Interface charging in a leaky two-layer GaN buffer

A GaN buffer (layer 1, thickness d₁) lies on a leaky AlN nucleation layer (layer 2, thickness d₂). The layers have constant conductivities g₁, g₂ and constant permittivities ε₁, ε₂. A steady conduction current density J flowing from layer 1 to layer 2 requires the interface charge per area

σ∞ = J (ε₂/g₂ − ε₁/g₁).

At fixed voltage the charge approaches this value exponentially, with the time constant

τ = (ε₁d₂ + ε₂d₁)/(g₁d₂ + g₂d₁).

The comments below supply the premises and the steps.

Comment 1, on "from layer 1 to layer 2": axis, signs and premises

The x axis is normal to the layers and points from the upper contact (x = 0) through the interface (x = d₁) to the lower contact (x = d₁ + d₂). The field E and the conduction current density j count as positive along +x. The voltage V is the potential of the upper contact minus that of the lower one. Time is t. The premises are:

(a) All quantities depend on x and t alone, and the field is the negative gradient of a potential.
(b) In layer i, j = gᵢE and D = εᵢE + Pᵢ. Here gᵢ and εᵢ are positive constants, εᵢ is the vacuum permittivity ε₀ times the relative constant along x, and Pᵢ is the constant polarisation that the layer has at zero field.
(c) The contacts pass any current without a voltage drop of their own.
(d) Up to t = 0 the stack is stationary at V = 0, with no free charge inside the layers.

Premise (b) includes Pᵢ because wurtzite symmetry permits a polarisation along the c axis, which is taken here to be the x axis.

Comment 2, on "the field in a layer": why one number per layer is enough

Inside layer i the free charge density ρ obeys Gauss's law, ∂D/∂x = ρ, and charge conservation, ∂ρ/∂t = −∂j/∂x. Since Pᵢ does not depend on x, Gauss's law reads εᵢ ∂E/∂x = ρ. Ohm's law then gives ∂j/∂x = gᵢ ∂E/∂x = gᵢρ/εᵢ, and therefore

∂ρ/∂t = −(gᵢ/εᵢ) ρ.

The solution is ρ(x,t) = ρ(x,0) exp(−gᵢt/εᵢ). By premise (d) the initial density is zero, so it stays zero at every interior point. Hence ∂E/∂x = 0 in each layer, the fields are two numbers E₁(t) and E₂(t), and the voltage is

V = d₁E₁ + d₂E₂.   (1)

The same argument explains why the charge sits at the interface: that is the plane where g and ε change, and the interior equation does not cover it.

Comment 3, on "interface charge": which charge is meant

Gauss's law on a flat box around the interface gives the free charge per area

σ_free = D₂ − D₁ = ε₂E₂ − ε₁E₁ + (P₂ − P₁).

The last bracket is a constant of the pair of layers and has nothing to do with the current. To see what it stands for, take the stationary state at V = 0. The free charge is constant there, so the currents on the two sides agree and g₁E₁ = g₂E₂. With positive conductivities, E₁ and E₂ then have the same sign or both vanish. Equation (1) with V = 0 excludes a common sign, so both fields vanish and σ_free = P₂ − P₁. This is the free charge that compensates the polarisation step before any voltage is applied.

The charge that belongs to the current is the excess over that state:

σ = σ_free − (P₂ − P₁) = ε₂E₂ − ε₁E₁.   (2)

By premise (d), σ = 0 up to t = 0. From here on, "interface charge" means σ. Because P₂ − P₁ is constant, σ and σ_free have the same time derivative.

Comment 4, on "steady current": how a current can be continuous and still leave charge behind

Charge conservation on the same flat box says that the free charge grows by what flows in from layer 1 minus what flows out into layer 2:

dσ/dt = g₁E₁ − g₂E₂.   (3)

In the steady state the left side is zero, so g₁E₁ = g₂E₂ = J. The fields are E₁ = J/g₁ and E₂ = J/g₂. Inserted into (2), they give

σ∞ = J (ε₂/g₂ − ε₁/g₁).   (4)

Continuity of j fixes the ratio of the fields as E₂/E₁ = g₁/g₂. Absence of excess charge would need E₂/E₁ = ε₁/ε₂. The two demands agree if and only if ε₁/g₁ = ε₂/g₂. In every other case with J ≠ 0 the interface has to hold charge. That charge was collected earlier, while the two currents in (3) still differed.

Comment 5, on the order of the two terms: reading the sign

Write τᵢ = εᵢ/gᵢ for the dielectric relaxation time of layer i. Then σ∞ = J(τ₂ − τ₁). For J > 0 the charge is positive if the current runs into the layer with the longer relaxation time, and negative if it runs into the layer with the shorter one.

The formula does not depend on which layer is called the first. Exchanging the labels turns the bracket into its negative, and it also reverses the direction that counts as positive for J. The product keeps its value.

The sign of σ∞ is decided by ε/g, not by g alone. The total charge at the interface, with bound charge included, is ε₀(E₂ − E₁) = ε₀J(1/g₂ − 1/g₁) in the steady state. If τ₁ = τ₂ but g₁ ≠ g₂, the excess free charge is zero while the total charge is not. The difference is bound charge from the field-induced polarisation of the two layers.

Comment 6, on J: expressing it by the voltage

With the steady fields, (1) becomes V = J(d₁/g₁ + d₂/g₂). Define two abbreviations:

A = ε₁d₂ + ε₂d₁,   B = g₁d₂ + g₂d₁.

Then

J = g₁g₂V/B,   σ∞ = V (g₁ε₂ − g₂ε₁)/B.   (5)

The second formula follows from (4), since g₁g₂(ε₂/g₂ − ε₁/g₁) = g₁ε₂ − g₂ε₁. The final fields are E₁ = g₂V/B and E₂ = g₁V/B, a division of the voltage by resistances.

Comment 7, on the transient: the fields follow from V and σ at every instant

Equations (1) and (2) are two linear equations for E₁ and E₂, and they hold during the transient as well. From (1), E₂ = (V − d₁E₁)/d₂. Put this into (2) and multiply by d₂:

d₂σ = ε₂V − ε₂d₁E₁ − ε₁d₂E₁ = ε₂V − A E₁.

This gives E₁, and (1) then gives E₂:

E₁ = (ε₂V − d₂σ)/A,   E₂ = (ε₁V + d₁σ)/A.   (6)

Positive interface charge lowers the field in layer 1 and raises it in layer 2. Negative charge does the opposite. The changes satisfy d₁δE₁ + d₂δE₂ = 0 at fixed V, so voltage is moved from one layer to the other.

Comment 8, on "charging time": the rate equation

Insert (6) into (3):

dσ/dt = [(g₁ε₂ − g₂ε₁)V − (g₁d₂ + g₂d₁)σ]/A.   (7)

The factor in front of σ is −B/A. For constant V the bracket vanishes at the σ∞ of (5), so (7) can be written as

dσ/dt = (σ∞ − σ)/τ,   τ = A/B = (ε₁d₂ + ε₂d₁)/(g₁d₂ + g₂d₁).   (8)

The difference σ∞ − σ therefore decays as exp(−t/τ). With σ = 0 at the start,

σ(t) = σ∞ [1 − exp(−t/τ)].   (9)

The crossed indices in τ come from the division of voltage: the thickness d₂ multiplies ε₁ and g₁ because (6) was cleared of the denominator d₂.

Comment 9, on "σ = 0 at the start": why the voltage step itself deposits no charge

Let the voltage rise from 0 to V within a short time δ without exceeding V. Equation (7) holds for a time-dependent voltage V(t′) too, because (1), (2) and (3) do. With a = (g₁ε₂ − g₂ε₁)/A, its solution from σ = 0 is

σ(δ) = ∫₀^δ a V(t′) exp[−(δ − t′)/τ] dt′.

The exponential is at most 1, so |σ(δ)| ≤ |a|·|V|·δ. This bound goes to zero with δ. An abrupt step thus leaves σ = 0, while the fields jump to the values that (6) gives for σ = 0:

E₁(0⁺) = ε₂V/A,   E₂(0⁺) = ε₁V/A.

Right after the step the voltage is divided by capacitances, and at the end by resistances. The interface charge carries the stack from the first division to the second.

Comment 10, on the form of τ: a parallel connection, although the layers are in series

Per unit area, layer i has the capacitance Cᵢ = εᵢ/dᵢ and the conductance Gᵢ = gᵢ/dᵢ. Dividing numerator and denominator of τ by d₁d₂ gives

τ = (C₁ + C₂)/(G₁ + G₂).

The sums are those of a parallel connection. The reason is that a source of fixed voltage holds both outer contacts at fixed potentials. The one potential free to change is that of the interface, and seen from there both layers lead to a fixed potential.

Since Cᵢ = Gᵢτᵢ, the same formula reads

τ = (G₁τ₁ + G₂τ₂)/(G₁ + G₂).

This is a mean of τ₁ and τ₂ with positive weights. Hence τ lies between the two relaxation times, and the layer with the larger conductance per area has the larger weight. A thin, leaky layer has a large gᵢ/dᵢ on both counts.

Comment 11, on the current at the contacts: it falls for either sign of σ∞

The current density supplied by the source is the sum of conduction and displacement current, J_T = gᵢEᵢ + εᵢ dEᵢ/dt. It is the same in both layers, because the difference of the two expressions is g₁E₁ − g₂E₂ − dσ/dt, which is zero by (3). After the step, (6) and (9) give

E₁ = g₂V/B + (d₂σ∞/A) exp(−t/τ).

Evaluated in layer 1, the supplied current is therefore

J_T = J + (d₂σ∞/A)(g₁ − ε₁/τ) exp(−t/τ).

With 1/τ = B/A the bracket becomes

g₁ − ε₁B/A = (g₁A − ε₁B)/A = d₁(g₁ε₂ − g₂ε₁)/A = d₁Bσ∞/(AV),

where the last step uses (5). The result is

J_T = J + [d₁d₂Bσ∞²/(A²V)] exp(−t/τ).   (10)

The charge enters squared. For V > 0 and σ∞ ≠ 0 the contact current falls towards J, whether the interface charges positively or negatively. The time constant of the decay is τ, and the fall of the current alone does not tell the sign of σ∞.

Comment 12, on "at fixed voltage": what changes if the current is fixed instead

Suppose the source holds J_T = J from t = 0 on, starting from zero fields. Then each layer obeys its own equation, εᵢ dEᵢ/dt + gᵢEᵢ = J, with the solution Eᵢ = (J/gᵢ)[1 − exp(−t/τᵢ)]. Equation (2) gives

σ(t) = J { τ₂[1 − exp(−t/τ₂)] − τ₁[1 − exp(−t/τ₁)] }.

The end value is again J(τ₂ − τ₁), but for τ₁ ≠ τ₂ two time constants appear, and neither equals τ. The beginning differs as well. Expansion in t gives σ ≈ (J t²/2)(1/τ₁ − 1/τ₂), a quadratic start, whereas (9) starts linearly. The final charge is thus a property of the steady current, while τ belongs to the layers together with a source of fixed voltage.

Comment 13, on magnitudes: a GaN buffer above a leaky AlN layer

Take d₁ = 4000 nm of GaN on d₂ = 200 nm of AlN, with the c axis along x. The upper contact is 200 V positive against the lower one. The static relative constants along c are 10.4 for GaN (compiled value, Ioffe Institute, 300 K) and 9.21 for AlN (compiled value, Feneberg 2013). The conductivities are assumed: g₁ = 10⁻¹³ A/(V cm) for the buffer and g₂ = 10⁻¹² A/(V cm) for the leaky layer. The results below are therefore those of the model.

The relaxation times are τ₁ = 9.21 s and τ₂ = 0.815 s. The current runs from the layer with the longer time into the layer with the shorter one, so the interface charges negatively. Equations (5) and (8) give:

steady current density: J = 4.98 × 10⁻⁸ A/cm²
interface charge: σ∞ = −4.18 × 10⁻⁷ C/cm²
excess of negative elementary charges: 2.61 × 10¹² per cm²
charging time: τ = 0.857 s

By (9), the charge is within 1 percent of its final value after τ ln 100 = 3.95 s.

The fields follow from comments 6 and 9:

GaN, right after the step: 4.73 × 10⁵ V/cm; finally: 4.98 × 10⁵ V/cm
AlN, right after the step: 5.34 × 10⁵ V/cm; finally: 4.98 × 10⁴ V/cm

The negative charge relieves the leaky AlN layer and transfers most of its share of the voltage to the GaN buffer. The voltage across the AlN falls from 10.7 V to 0.995 V, and the GaN takes up the difference.

The change from fixed voltage to fixed current in comment 12 is plotted here for the same two layers, as the interface charge divided by its final value σ∞ against the time t. One source holds V = 200 V and the other holds J_T = 4.98 × 10⁻⁸ A/cm², the steady current density at that voltage, so both curves approach the same charge. After 3.95 s the charge has reached 99 percent of σ∞ at fixed voltage, but only 29 percent at fixed current, where the long relaxation time of the GaN governs the late approach.

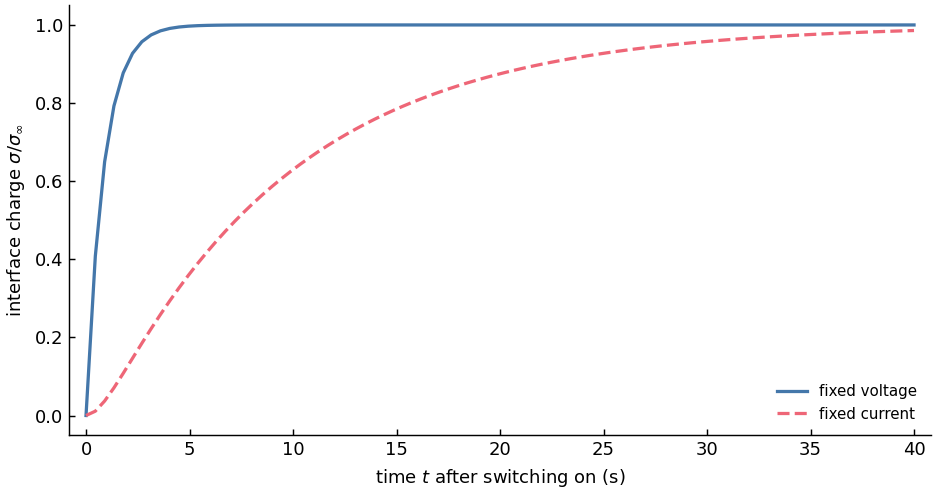

